A program calculates how fast the energy $E_f$ changes as an electron orbital is altered by a small amount $t$. It gets this slope from its energy operator $H$. To test it, change the orbital slightly, recompute the energy and divide the difference by $t$: the finite difference. Suppose the two slopes disagree on a grid of 10 points, and there are two suspects:

- **Reading off:** the program copies the potential's values at the coarse points, instead of filtering out the waves too fine for that grid.
- **Dropped waves:** it filters, but loses the finest waves the grid can hold, those with $M_c/2$ cycles around the ring ($M_c$ is the number of coarse points).

Which run should come next? The figure rehearses both faults in a model: two electrons on a ring with one fixed potential well.

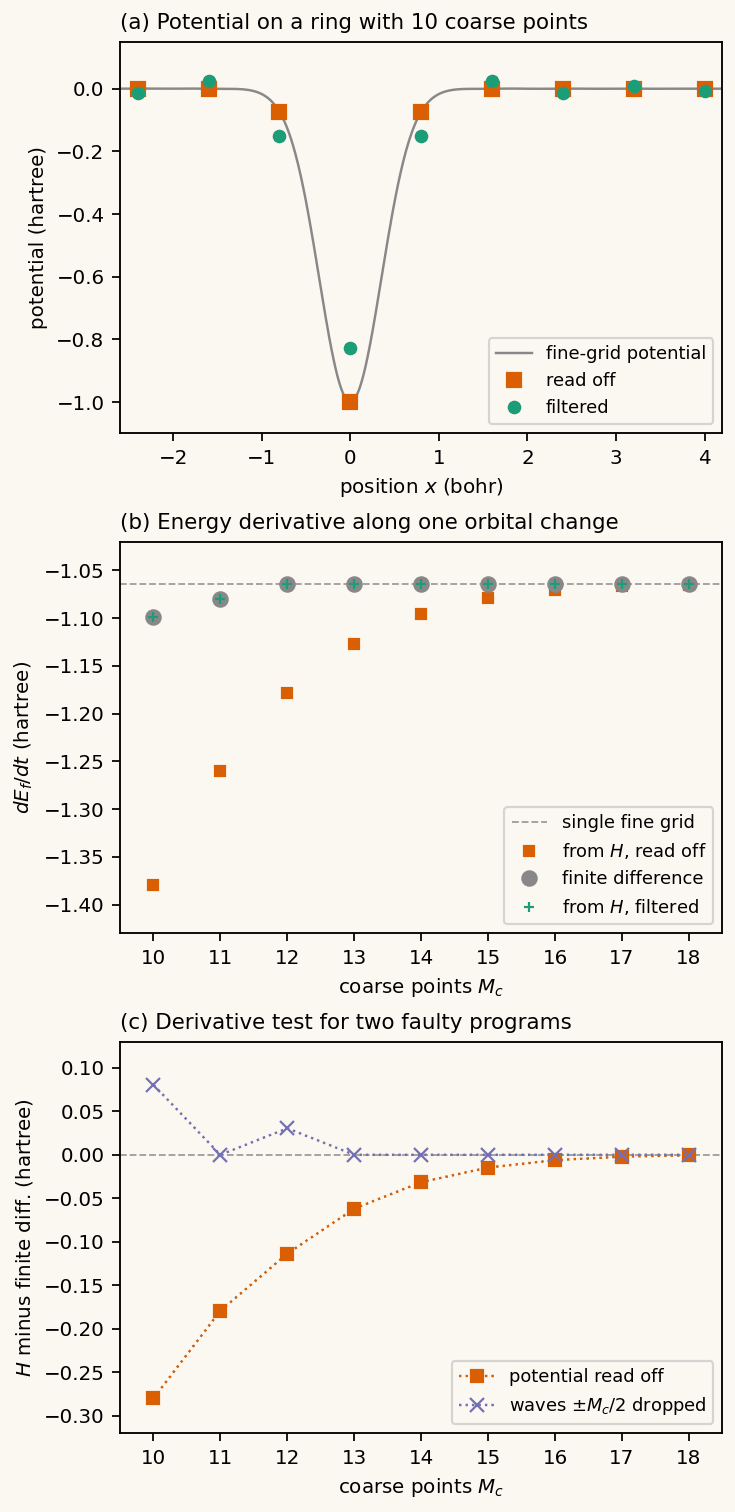

**Step 1: choose the right distance.** In panel (b), the grey circles at 10 and 11 points lie off the dashed line. That is the price of a coarse grid, and a correct program (green plus signs) pays it too. A fault shows as distance from the grey circle, not from the dashed line.

**Step 2: find the column that separates the suspects.** Panel (c) plots that distance. At 10 points both faults show. Now move one column to the right and compare the cross with the square. An odd grid has no wave with $M_c/2$ cycles, so there is nothing to drop. Reading off still costs about a sixth of the slope; check this by dividing the square's height in (c) by the grey circle's value in (b).

**Step 3: write down the verdict before running.** Repeat the test with 11 points. If the disagreement remains, the potential is being read off; if it vanishes, the end waves are being dropped.

**Step 4: know which passes prove little.** Follow the crosses over the even grids, and note where they settle on zero. The density here has no waves beyond six cycles, so on 14 points the dropped seven-cycle wave is never used. The fault is still in the program, but this test can't feel it.